# Correlation energies beyond direct RPA on the half-filled Hubbard dimer

The correlation energy $E_c$ is the ground-state energy minus the energy of the restricted Hartree–Fock determinant. For two electrons on two sites it can be found in closed form by diagonalisation, and also in four approximations:

- the direct random-phase approximation (dRPA),
- dRPA with second-order screened exchange (RPA+SOSEX),
- RPA with the exact-exchange kernel (EXX-RPA),
- particle–particle RPA (ppRPA).

We derive all five energies and compare them for weak, intermediate and strong repulsion.

## 1. Premises and conventions

Two equivalent sites $i=1,2$ carry one orbital each. The orbitals are orthonormal and their on-site energy is zero. The system holds two electrons (half filling) at zero temperature. We set $\hbar=1$, so frequencies are energies.

An electron hops between the sites with amplitude $t>0$, and two electrons on the same site repel with energy $U>0$. With $c^\dagger_{i\sigma}$ creating an electron of spin $\sigma$ on site $i$, the Hamiltonian is $\hat H=\hat H_0+\hat V$, where

$$\hat H_0=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right),$$

$$\hat V=\frac U2\sum_{i,\sigma,\sigma'}c^\dagger_{i\sigma}c^\dagger_{i\sigma'}c_{i\sigma'}c_{i\sigma}=\frac U2\sum_i\hat n_i(\hat n_i-1).\tag{1}$$

Here $\hat n_i$ counts the electrons on site $i$.

The terms with $\sigma=\sigma'$ vanish as operators, because $c_{i\sigma}c_{i\sigma}=0$. We keep them so that the interaction is independent of spin. In a diagram expansion their direct and exchange contributions cancel, but an approximation that drops exchange retains the direct part. The dRPA and SOSEX results below refer to this spin-independent convention.

All four approximations are evaluated on the spin-restricted reference of the next section, with no further update of orbitals or orbital energies.

## 2. The Hartree–Fock reference

The hopping term is diagonal in the bonding and antibonding orbitals,

$$b_\sigma=\frac{c_{1\sigma}+c_{2\sigma}}{\sqrt2},\qquad a_\sigma=\frac{c_{1\sigma}-c_{2\sigma}}{\sqrt2},$$

whose hopping energies are $-t$ and $+t$. If $\phi_p(i)$ is the amplitude of orbital $p$ on site $i$, the two-electron integrals are

$$(pq|rs)=U\sum_i\phi_p(i)\,\phi_q(i)\,\phi_r(i)\,\phi_s(i).$$

Site 1 contributes $U/4$. Site 2 contributes $U/4$ times a factor $-1$ for each index equal to $a$. An integral therefore equals $U/2$ if the number of indices $a$ is even, and zero if it is odd. Two energies describe the whole problem, the orbital gap and this integral:

$$\Delta=2t,\qquad K=\frac U2.\tag{2}$$

The reference determinant $|bb\rangle$ has both electrons in the bonding orbital. Its density is the same on both sites, so its mean field is a uniform shift that leaves the orbitals unchanged, and the determinant is self-consistent. The shift of orbital $p$ is the Hartree term minus the exchange term, $2(pp|bb)-(pb|bp)=K$. The orbital energies and the total energy are

$$\varepsilon_b=-t+K,\qquad\varepsilon_a=t+K,\qquad E_{\rm HF}=-2t+(bb|bb)=-\Delta+K.\tag{3}$$

The Hartree–Fock gap $\varepsilon_a-\varepsilon_b$ thus equals $\Delta$ for every $U$.

## 3. The exact energy

Two electrons in four spin orbitals have six states. Four of them have one electron in $b$ and one in $a$: three triplet states with energy $(aa|bb)-(ab|ab)=0$, and one singlet with energy $(aa|bb)+(ab|ab)=U$.

Interchanging the sites sends $b\to b$ and $a\to-a$, so these four states are odd. They do not mix with the even states $|bb\rangle$ and $|aa\rangle$, which are coupled to each other by $(ab|ab)=K$. In the even pair of states,

$$H=\begin{pmatrix}-\Delta+K&K\\K&\Delta+K\end{pmatrix},\qquad E_\pm=K\pm\sqrt{\Delta^2+K^2}.\tag{4}$$

The lower eigenvalue $E_-$ is negative, so it lies below the four odd states and is the nondegenerate ground-state energy. Subtracting $E_{\rm HF}$ gives

$$\boxed{E_c^{\rm exact}=\Delta-\sqrt{\Delta^2+K^2}=2t-\sqrt{4t^2+\frac{U^2}{4}}}\tag{5}$$

## 4. Correlation energy from the charge response

Both dRPA and EXX-RPA obtain the energy from the response of the charge to a small potential. Four steps lead to a formula that covers both.

### Step 1: write the interaction as a charge fluctuation

Define the charge imbalance $\hat D=\hat n_1-\hat n_2$. Since $\hat n_1+\hat n_2=2$, the site occupations are $\hat n_{1,2}=1\pm\hat D/2$. Inserting them in Eq. (1) gives

$$\hat V=\frac U4\hat D^2=\frac K2\hat D^2.\tag{6}$$

### Step 2: switch the interaction on gradually

Let $\hat H_\lambda=\hat H_0+\lambda\hat V$ with $0\le\lambda\le1$, and call its ground-state energy $E(\lambda)$. By Section 3 the ground state is nondegenerate and even at each $\lambda$. Hence $\langle\hat D\rangle_\lambda=0$, and the density stays fixed along the path.

The Hellmann–Feynman theorem gives $dE/d\lambda=\langle\hat V\rangle_\lambda$. The ground state at $\lambda=0$ is $|bb\rangle$, so $E_{\rm HF}=E(0)+\langle\hat V\rangle_0$. Integrating over $\lambda$ and subtracting $E_{\rm HF}$ yields the adiabatic-connection formula

$$E_c=\frac K2\int_0^1d\lambda\left[\langle\hat D^2\rangle_\lambda-\langle\hat D^2\rangle_0\right].\tag{7}$$

### Step 3: express the fluctuation through the response

A perturbation $w\hat D$ raises the energy of site 1 by $w$ and lowers that of site 2 by $w$. The response function is defined by $\delta\langle\hat D\rangle=\chi\,w$. At imaginary frequency $\mathrm i\omega$, linear response theory gives

$$\chi(\omega)=-\sum_{n>0}\frac{2\Omega_n\,|\langle n|\hat D|0\rangle|^2}{\omega^2+\Omega_n^2},$$

where $\Omega_n$ is the excitation energy of state $n$. Each factor $2\Omega_n/(\omega^2+\Omega_n^2)$ integrates to $\pi$ over positive $\omega$. Completeness of the states and $\langle\hat D\rangle=0$ then give the zero-temperature fluctuation–dissipation theorem,

$$\langle\hat D^2\rangle_\lambda=-\frac1\pi\int_0^\infty\chi_\lambda(\omega)\,d\omega.\tag{8}$$

In the orbital basis $\hat D=\sum_\sigma(a^\dagger_\sigma b_\sigma+b^\dagger_\sigma a_\sigma)$. Acting on $|bb\rangle$, it promotes either electron across the gap $\Delta$ with unit amplitude. The two spins add, so

$$\chi_0(\omega)=-\frac{4\Delta}{\omega^2+\Delta^2},\qquad\langle\hat D^2\rangle_0=2.\tag{9}$$

### Step 4: close the feedback loop

An induced imbalance creates a potential of its own. Write this potential as $\lambda f\,\delta\langle\hat D\rangle$, with a frequency-independent kernel $f>0$. The electrons respond through $\chi_0$ to the sum of the applied and induced potentials, which gives the Dyson equation $\chi_\lambda=\chi_0+\chi_0\,\lambda f\,\chi_\lambda$. Its solution is

$$\chi_\lambda=\frac{\chi_0}{1-\lambda f\chi_0}=-\frac{4\Delta}{\omega^2+\Omega_\lambda^2},\qquad\Omega_\lambda^2=\Delta(\Delta+4\lambda f).\tag{10}$$

Equation (8) now gives $\langle\hat D^2\rangle_\lambda=2\Delta/\Omega_\lambda$. The feedback raises the frequency of the charge oscillation and thereby reduces the fluctuation.

Differentiating $\Omega_\lambda^2$ shows that $\Delta/\Omega_\lambda=(2f)^{-1}\,d\Omega_\lambda/d\lambda$. The integrand of Eq. (7) is therefore a total derivative, and with $\Omega_0=\Delta$ we obtain

$$E_c[f]=K\int_0^1\left(\frac{\Delta}{\Omega_\lambda}-1\right)d\lambda=\frac{K}{2f}\left[\sqrt{\Delta(\Delta+4f)}-\Delta\right]-K.\tag{11}$$

## 5. Direct RPA

Direct RPA takes the induced potential to be the Hartree potential. On sites 1 and 2 this is $\lambda U\langle\hat n_{1,2}\rangle=\lambda U\pm\lambda K\langle\hat D\rangle$. The uniform part moves no charge, and the remainder identifies the kernel as $f=K=U/2$. Equation (11) becomes

$$\boxed{E_c^{\rm dRPA}=\frac12\left[\sqrt{\Delta(\Delta+2U)}-\Delta-U\right]=\frac12\left[\sqrt{2t(2t+2U)}-2t-U\right]}\tag{12}$$

The Hartree potential contains the density of both electrons, so in dRPA each electron also responds to its own induced charge.

## 6. EXX-RPA

EXX-RPA adds the exact-exchange kernel to the Hartree kernel in the charge response and uses the same Eqs. (7) and (8).

At the exchange level both electrons remain in one common spatial orbital while the perturbation acts. Exchange then subtracts each electron's own density from the potential it feels. What remains is the potential of the other electron, $\lambda U\langle\hat n_i\rangle/2$, which is local, instantaneous and half the Hartree potential. The kernel is therefore $f=K/2=U/4$, and Eq. (11) gives

$$\boxed{E_c^{\rm EXX}=\sqrt{\Delta(\Delta+U)}-\Delta-K=\sqrt{2t(2t+U)}-2t-\frac U2}\tag{13}$$

## 7. RPA+SOSEX

SOSEX is defined here through the ring coupled-cluster form of dRPA. It keeps the dRPA amplitudes for double excitations and adds exchange in the energy expression.

### The ring amplitudes

The direct interaction couples the two spin-conserving excitations $b_\sigma\to a_\sigma$, one for each spin. Let $\mathbb 1$ be the $2\times2$ unit matrix in this spin label, and let $J$ be the $2\times2$ matrix whose entries are all 1, so that $(J/2)^2=J/2$. Every direct matrix element equals $(ab|ab)=K$, so the RPA matrices are

$$A=\Delta\,\mathbb 1+KJ,\qquad B=KJ.$$

The amplitude $T_{\sigma\sigma'}$ for making the excitations $\sigma$ and $\sigma'$ together obeys the ring equation

$$B+AT+TA+TBT=0.$$

Substituting $A$ and $B$ turns it into $2\Delta\,T=-K(\mathbb 1+T)J(\mathbb 1+T)$. Iteration from $T=0$ produces a multiple of $J$ at every step, so we put $T=\tau J$ and, with $K=U/2$, find

$$\frac U2+2(\Delta+U)\tau+2U\tau^2=0.$$

The root that vanishes as $U\to0$ is

$$\tau=\frac{\sqrt{\Delta(\Delta+2U)}-\Delta-U}{2U}.\tag{14}$$

The direct energy is $\frac12\operatorname{tr}(BT)=U\tau$. This reproduces Eq. (12) by a second route.

### Adding exchange

SOSEX replaces $B$ in the energy by the antisymmetrised interaction $\bar B$. The exchange integral is also $K$, and it acts between equal spins, so $\bar B=K(J-\mathbb 1)$. Since $\operatorname{tr}[(J-\mathbb 1)J]=2$, the energy is $\frac12\operatorname{tr}(\bar BT)=K\tau=U\tau/2$:

$$\boxed{E_c^{\rm SOSEX}=\frac12E_c^{\rm dRPA}=\frac14\left[\sqrt{2t(2t+2U)}-2t-U\right]}\tag{15}$$

The label SOSEX denotes the full RPA+SOSEX correlation energy. The factor of one half comes from counting spins. In dRPA the four combinations $(\sigma,\sigma')$ contribute $K\tau/2$ each. The two with equal spins would put two electrons into the same spin orbital, which the Pauli principle forbids. SOSEX removes them from the energy, while the amplitude $\tau$ keeps its dRPA value.

## 8. Particle–particle RPA

ppRPA sums ladder diagrams, in which pairs of added electrons or pairs of holes scatter repeatedly. It amounts to treating the operators that create such pairs as independent bosons and keeping the part of $\hat H-\mu\hat N$ that is quadratic in them. Here $\hat N$ is the electron number, and we place the chemical potential at mid-gap, $\mu=K$.

The dimer has one electron pair, $P^\dagger=a^\dagger_\uparrow a^\dagger_\downarrow$, and one hole pair, $Q^\dagger=b_\downarrow b_\uparrow$. The energy of each pair is the sum of its orbital energies, measured from $\mu$, and its internal repulsion:

$$2(\varepsilon_a-\mu)+(aa|aa)=\Delta+K,\qquad-2(\varepsilon_b-\mu)+(bb|bb)=\Delta+K.$$

The product $P^\dagger Q^\dagger$ turns $|bb\rangle$ into $|aa\rangle$, so by Eq. (4) its coefficient is $K$. Measured from the reference, the boson Hamiltonian is

$$\hat H_{\rm pp}=(\Delta+K)\left(P^\dagger P+Q^\dagger Q\right)+K\left(P^\dagger Q^\dagger+QP\right).\tag{16}$$

Its ground-state energy is the ppRPA correlation energy. The combinations $R_\pm=(P\pm Q)/\sqrt2$ separate it into two oscillators,

$$\hat H_{\rm pp}=\sum_\pm\left[(\Delta+K)R_\pm^\dagger R_\pm\pm\frac K2\left(R_\pm^{\dagger2}+R_\pm^2\right)\right].$$

Write $R_\pm=(x_\pm+\mathrm ip_\pm)/\sqrt2$ with canonical coordinates and momenta. Each bracket becomes

$$\frac12(\Delta+K\pm K)\,x_\pm^2+\frac12(\Delta+K\mp K)\,p_\pm^2-\frac12(\Delta+K).$$

The squared frequency of such an oscillator is the product of the two coefficients in parentheses that multiply $x_\pm^2$ and $p_\pm^2$. For both signs this gives $\Omega_{\rm pp}^2=\Delta(\Delta+U)$. Each oscillator contributes $\frac12(\Omega_{\rm pp}-\Delta-K)$ to the ground-state energy, so

$$\boxed{E_c^{\rm pp}=\Omega_{\rm pp}-\Delta-K=\sqrt{2t(2t+U)}-2t-\frac U2=E_c^{\rm EXX}}\tag{17}$$

On this dimer ppRPA and EXX-RPA give the same energy for every $U/t$. The derivation of this equality used $(aa|aa)=(bb|bb)=(ab|ab)$, which follows from the on-site interaction and the equivalence of the sites.

## 9. Comparison

Equations (5), (12), (13), (15) and (17) hold under the premises of Section 1 for all $t>0$ and $U>0$. Their limits follow from the binomial series

$$\sqrt{1+y}=1+\frac y2-\frac{y^2}{8}+\frac{y^3}{16}-\dots$$

For $U\ll t$ we factor the term in $t^2$ out of each square root. For $U\gg t$ we factor out the term containing $U$.

| Method | $E_c$ for $U\ll t$ | $E_c$ for $U\gg t$ |
|---|---|---|
| Exact | $-\frac{U^2}{16t}+O(U^4/t^3)$ | $-\frac U2+2t-\frac{4t^2}{U}+\dots$ |
| dRPA | $-\frac{U^2}{8t}+\frac{U^3}{16t^2}+\dots$ | $-\frac U2+\sqrt{tU}-t+\dots$ |
| RPA+SOSEX | $-\frac{U^2}{16t}+\frac{U^3}{32t^2}+\dots$ | $-\frac U4+\frac12\sqrt{tU}-\frac t2+\dots$ |
| EXX-RPA, ppRPA | $-\frac{U^2}{16t}+\frac{U^3}{64t^2}+\dots$ | $-\frac U2+\sqrt{2tU}-2t+\dots$ |

### Weak repulsion

Of the four approximations, dRPA alone misses the leading term $-U^2/(16t)$. It gives twice that value, because it counts the two forbidden equal-spin combinations. The other three are correct at second order. Each approximation has a third-order term that the exact energy lacks, and that of EXX-RPA and ppRPA is half that of RPA+SOSEX.

### Strong repulsion

Here RPA+SOSEX alone misses the leading term $-U/2$, giving $-U/4$. Equation (14) shows that $\tau\to-1/2$, so the dRPA energy $U\tau$ tends to $-U/2=-K$ and cancels the repulsion $K$ in $E_{\rm HF}$ at leading order. Halving the energy, which corrects the weak limit, leaves half of this repulsion uncancelled.

The next terms decide the total energy $E=E_{\rm HF}+E_c$:

$$E^{\rm exact}=\frac U2-\sqrt{4t^2+\frac{U^2}{4}},\qquad E^{\rm dRPA}=\sqrt{t(t+U)}-3t,$$

$$E^{\rm SOSEX}=\frac U4+\frac12\sqrt{t(t+U)}-\frac{5t}{2},\qquad E^{\rm EXX}=E^{\rm pp}=\sqrt{2t(2t+U)}-4t.\tag{18}$$

The zero of energy is that of two uncoupled, singly occupied sites, so a negative $E$ means that the electrons bind the dimer. The exact energy is negative for every $U$ and approaches zero as $-4t^2/U$. Each approximate energy instead grows without bound as $U$ increases at fixed $t$.

The square-root terms come from the charge fluctuation. Applying the Hellmann–Feynman theorem to Eq. (4), with $K$ replaced by $\lambda K$, gives the exact value

$$\langle\hat D^2\rangle_\lambda=2\left(1-\frac{\lambda K}{\sqrt{\Delta^2+\lambda^2K^2}}\right),$$

which falls as $\Delta^2/(\lambda K)^2$ at strong coupling. The approximate value $2\Delta/\Omega_\lambda$ falls more slowly, as $\sqrt{\Delta/(\lambda f)}$. Inserted in Eq. (7), this tail contributes $K\sqrt{\Delta/f}$, which is $\sqrt{tU}$ for dRPA and $\sqrt{2tU}$ for EXX-RPA.

To find where binding is lost, put $z=\sqrt{1+U/t}$. Then $E^{\rm dRPA}=t(z-3)$ and $E^{\rm SOSEX}=\frac t4(z^2+2z-11)$. Setting these and $E^{\rm EXX}$ to zero gives the thresholds above which each energy is positive:

$$U_{\rm SOSEX}=(12-4\sqrt3)\,t,\qquad U_{\rm EXX}=U_{\rm pp}=6t,\qquad U_{\rm dRPA}=8t.\tag{19}$$

### Ordering at any coupling

Rationalising the square roots brings Eqs. (5), (13) and (15) to the common form $E_c=-K^2/W$, with

$$W_{\rm exact}=\Delta+\sqrt{\Delta^2+K^2},$$

$$W_{\rm EXX}=\Delta+K+\sqrt{\Delta(\Delta+U)},\qquad W_{\rm SOSEX}=\Delta+U+\sqrt{\Delta(\Delta+2U)}.$$

Since $\sqrt{\Delta^2+K^2}<K+\Delta<K+\sqrt{\Delta(\Delta+U)}$, the first denominator is smaller than the second. The second is smaller than the third, term by term, because $K<U$. For every $U>0$, therefore,

$$E_c^{\rm exact}<E_c^{\rm EXX}=E_c^{\rm pp}<E_c^{\rm SOSEX}<0.\tag{20}$$

To place dRPA, use the characteristic polynomial of Eq. (4), $\Pi(E)=E^2-UE-4t^2$. It is positive below $E_-$ and negative between $E_-$ and $E_+$. Substituting $E=t(z-3)$ and $U=t(z^2-1)$ gives

$$\Pi(E^{\rm dRPA})=-t^2(z-1)^2(z-2).\tag{21}$$

Because $E^{\rm dRPA}<E_{\rm HF}<E_+$, the sign of $\Pi$ tells on which side of $E_-$ the dRPA energy lies. The sign changes at $z=2$, that is, at $U=3t$. The dRPA energy is too low for $0<U<3t$ and too high for $U>3t$. At $U=3t$ its error passes through zero, and both energies equal $-t$.

## 10. Numerical illustration: a model V–V dimer of monoclinic VO₂

We model one V–V dimer by one orbital on each vanadium site and two electrons in all, with no coupling to the rest of the crystal. The assumed parameters are a hopping $t$ = 0.7 eV and an on-site repulsion $U$ = 4 eV. The results belong to this model and are not measured properties of VO₂.

The coupling ratio is $U/t$ = 5.71. The gap is $\Delta$ = 1.40 eV, the interaction integral is $K$ = 2 eV, and the reference energy is $E_{\rm HF}$ = 0.600 eV. Since $E_{\rm HF}$ is positive, the binding of this model dimer depends on correlation. The closed forms give the following values.

| Method | $E_c$ (eV) | Share of exact $E_c$ (%) | Total energy $E$ (eV) |
|---|---|---|---|
| Exact | −1.04 | 100 | −0.441 |
| dRPA | −0.886 | 85.1 | −0.286 |
| EXX-RPA, ppRPA | −0.650 | 62.5 | −0.0505 |
| RPA+SOSEX | −0.443 | 42.6 | 0.157 |

The ratio $U/t$ exceeds 3, so all four approximations recover too little correlation energy, as Eqs. (20) and (21) require. The dRPA value is the closest, with an error of 0.155 eV, although it is the one with the wrong weak-coupling limit. The error is 0.391 eV for EXX-RPA and ppRPA, and 0.598 eV for RPA+SOSEX.

The ratio also lies above the RPA+SOSEX threshold of Eq. (19), $U/t$ = 5.07, and below the thresholds 6 and 8 of the other methods. The model dimer is bound by 0.441 eV. Of this binding energy dRPA recovers 64.8 % and EXX-RPA and ppRPA recover 11.4 %, while RPA+SOSEX places the dimer 0.157 eV above the two uncoupled sites.

The repulsion $U$ is varied in the figure, which shows the total energies of Eq. (18) at fixed $t$ = 0.7 eV and marks the model value $U$ = 4 eV. The exact energy stays negative, whereas the approximate curves cross zero and lose binding at 3.55 eV (RPA+SOSEX), 4.20 eV (EXX-RPA and ppRPA) and 5.60 eV (dRPA). Only the dRPA curve dips below the exact one, which it crosses at $U=3t$ = 2.10 eV.

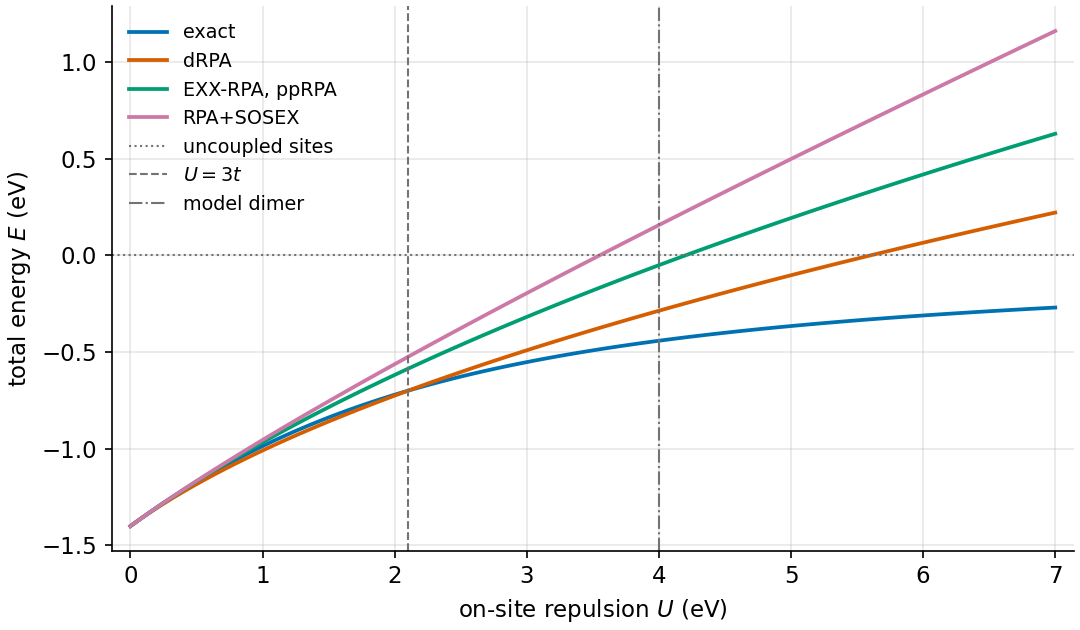

